## Two velocities behind a Schottky current

A current over a Schottky barrier meets two obstacles in series: transport up to the barrier top and crossing into the metal. The task is to separate them for a model n-type 4H-SiC drift layer doped to $N_d=$ 3 × 10¹⁵ cm⁻³ at 500 K. The unknowns are the recombination velocity $v_R$ at the barrier top, the electron diffusion coefficient $D$ and the barrier height $\phi_B$.

### Readings and premises

These readings are made for the exercise, as a one-dimensional calculation under the premises below would report them, and rounded.

| Bias $V$ (V) | Current density $J$ (A/cm²) | Use |
|---|---|---|
| 0.7 | 1.33 | fit, index 1 |
| −1 | −1.75 × 10⁻⁷ | fit, index 2 |
| 0.4 | 1.52 × 10⁻³ | check, index 3 |

The zero-bias band bending is $\psi_0=$ 1.000 V, with a standard error of 2 mV. Each current has an independent relative standard error of 1 %.

The premises are:

- The metal lies at $x=0$ and the semiconductor at $x>0$. Energies are counted from the metal Fermi level, and $q>0$.
- $V>0$ is forward bias, and $J>0$ flows from metal to semiconductor, so electrons then flow towards the metal. $V$ is the quasi-Fermi-level split across the barrier and excludes any drop in the neutral layer.
- Donors are fully ionized, the depletion approximation holds, and the electrons are nondegenerate. $D$ is constant and obeys the Einstein relation.
- Image force, tunnelling and recombination inside the barrier are left out. The barrier top is therefore at $x=0$.
- The relative permittivity is assumed to be $\varepsilon_r=$ 10, and the effective density of states is assumed to be $N_c=$ 3 × 10¹⁹ cm⁻³.

### From transport to the emission-diffusion formula

Let $\Gamma=J/q$ be the electron flux towards the metal and $F(x)$ the electron quasi-Fermi level. With $n=N_c e^{(F-E_c)/kT}$, drift and diffusion combine to

$$\Gamma=\frac{Dn}{kT}\frac{dF}{dx}=DN_c\,e^{-E_c/kT}\frac{d}{dx}e^{F/kT}.$$

In steady state $\Gamma$ is constant. Define the equilibrium density at the top, $n_0=N_c e^{-q\phi_B/kT}$, and

$$\frac1{v_D}=\frac{S}{D},\qquad S=\int_0^W e^{[E_c(x)-q\phi_B]/kT}\,dx .$$

Integrating from the top to the depletion edge $W$, where $F=qV$, gives

$$\frac{\Gamma}{v_D}=n_0\left(e^{qV/kT}-e^{F(0)/kT}\right).$$

At the top, the net crossing rate is

$$\Gamma=v_R[n(0)-n_0]=v_Rn_0\left(e^{F(0)/kT}-1\right).$$

Dividing this by $v_R$ and adding the two equations eliminates $F(0)$:

$$J=qN_c\frac{v_Rv_D}{v_R+v_D}\,e^{-q\phi_B/kT}\left(e^{qV/kT}-1\right).$$

This is the Crowell-Sze formula. For $v_R\ll v_D$ the velocity factor tends to $v_R$, and emission limits the current. For $v_D\ll v_R$ it tends to $v_D$, and diffusion limits it.

### The barrier integral

The depletion charge gives a parabolic band edge,

$$E_c(x)=q\phi_B-q(\psi_0-V)\left[1-\left(1-\frac xW\right)^2\right],\qquad W=\sqrt{\frac{2\varepsilon_r\varepsilon_0(\psi_0-V)}{qN_d}}.$$

Set $u=q(\psi_0-V)/kT$ and $L_D=\sqrt{\varepsilon_r\varepsilon_0kT/(q^2N_d)}$, so that $W=L_D\sqrt{2u}$. Substituting $t=\sqrt u\,(1-x/W)$ yields

$$S=\sqrt2\,L_D\int_0^{\sqrt u}e^{t^2-u}\,dt .$$

Here $L_D$ is 89.1 nm. The fit readings have $S_1=$ 26.2 nm and $S_2=$ 9.35 nm. Bias changes $S$ but leaves $v_R$ fixed, and this difference separates the two velocities.

### Inverting the readings

The neutral layer has $n=N_d$, so $N_d=N_ce^{-q(\phi_B-\psi_0)/kT}$. Hence

$$n_0=N_de^{-q\psi_0/kT},\qquad \phi_B=\psi_0+\frac{kT}{q}\ln\frac{N_c}{N_d}.$$

The first relation gives $n_0=$ 2.50 × 10⁵ cm⁻³ without using $N_c$. Each current now becomes a reciprocal velocity:

$$y_i=\frac{qn_0(e^{qV_i/kT}-1)}{J_i}=\frac1{v_R}+\frac{S_i}{D}.$$

The values are $y_1=$ 3.42 × 10⁻⁷ s/cm and $y_2=$ 2.29 × 10⁻⁷ s/cm. Two linear equations with $S_1\ne S_2$ have the solution

$$D=\frac{S_1-S_2}{y_1-y_2},\qquad v_R=\frac{S_1-S_2}{S_1y_2-S_2y_1}.$$

The inferred parameters are:

- $D=$ 14.9 cm²/s, equivalent to a mobility $qD/kT=$ 346 cm²/(V s);
- $v_R=$ 6.03 × 10⁶ cm/s;
- $\phi_B=$ 1.40 V.

They belong to the model with its assumed inputs. Since $S\propto\sqrt{\varepsilon_r}$ at fixed $\psi_0$, a change of the assumed permittivity scales $D$ by $\sqrt{\varepsilon_r}$ and leaves $v_R$ unchanged. The assumed $N_c$ enters $\phi_B$ but neither $D$ nor $v_R$.

The emission share of the total reciprocal velocity is $(1/v_R)/y=v_D/(v_R+v_D)$:

| Bias (V) | $v_D$ (cm/s) | Emission share (%) |
|---|---|---|
| 0.7 | 5.68 × 10⁶ | 48.5 |
| −1 | 1.59 × 10⁷ | 72.6 |

Reading the forward current as pure emission would return $1/y_1=$ 2.92 × 10⁶ cm/s in place of $v_R$.

The velocities $v_D$ and $v_R$ and their series combination $v_Rv_D/(v_R+v_D)$ are plotted against bias, with the inferred $D$ and $v_R$ held fixed at $T=$ 500 K, $N_d=$ 3 × 10¹⁵ cm⁻³ and $\psi_0=$ 1.000 V. Towards forward bias $v_D$ falls and crosses the constant $v_R$ just below 0.7 V, where diffusion takes over from emission as the larger obstacle. The combination stays below both velocities, and near the crossing neither limit describes it well.

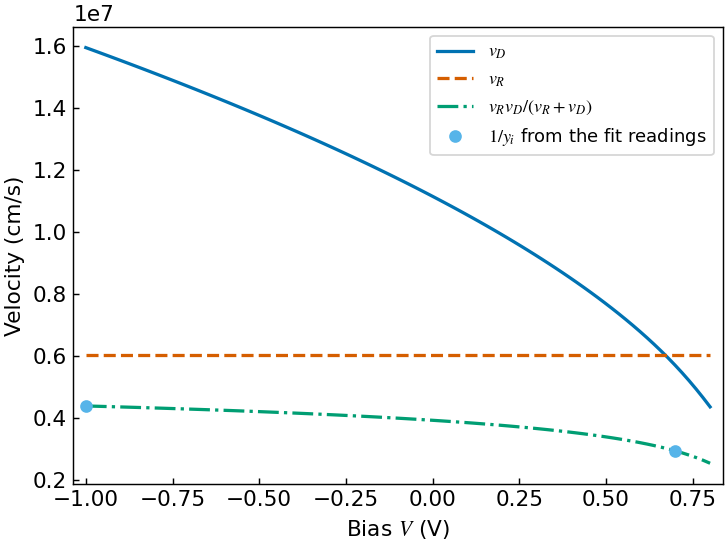

The third reading tests the fit. At 0.4 V the inferred parameters predict 0.00152 A/cm², which agrees with the unused reading to within its standard error.

### How the errors carry through

**Current errors.** Let $r_i=\delta J_i/J_i$. Then $\delta y_i=-y_ir_i$, and differentiating the solution gives

$$\frac{\delta D}{D}=\frac{y_1r_1-y_2r_2}{y_1-y_2},\qquad
\frac{\delta v_R}{v_R}=\frac{S_1y_2r_2-S_2y_1r_1}{S_1y_2-S_2y_1}.$$

The difference $y_1-y_2$ in the denominator amplifies independent current errors in $D$. Their contribution is 3.63 % for $D$ and 2.43 % for $v_R$.

**Band-bending error.** Let $\eta=q\,\delta\psi_0/kT$. It changes $n_0$, so $\delta y_i=-y_i\eta$. It also changes the barrier integral:

$$\delta S_i=(g_i-S_i)\eta,\qquad g_i=\frac{L_D}{\sqrt{2u_i}}.$$

Inserting both changes into $y_i=1/v_R+S_i/D$ gives $\delta D/D=k_D\eta$ and $\delta v_R/v_R=k_R\eta$, with

$$k_D=\frac{g_1-g_2}{S_1-S_2},\qquad
k_R=1+\frac{v_R}{D}\,\frac{g_2S_1-g_1S_2}{S_1-S_2}.$$

Here $k_D=$ 0.866 and $k_R=$ 1.05. The stated band-bending error corresponds to $\eta=$ 4.64 %, because $kT/q$ is 43.1 mV.

**Combined result.** For independent errors, to first order, the contributions add in quadrature:

| Parameter | Value | Standard error |
|---|---|---|
| $D$ | 14.9 cm²/s | 5.42 % |
| $v_R$ | 6.03 × 10⁶ cm/s | 5.43 % |
| $\phi_B$ | 1.40 V | 2 mV |

These errors hold $T$, $N_d$, $\varepsilon_r$ and $N_c$ fixed. The errors of $D$ and $v_R$ are correlated, since both contain the same $\eta$. In the ratio $D/v_R$ the band-bending contribution is $(k_D-k_R)\eta$, with magnitude 0.837 %. The band-bending error therefore affects the balance between diffusion and emission less than it affects either velocity scale.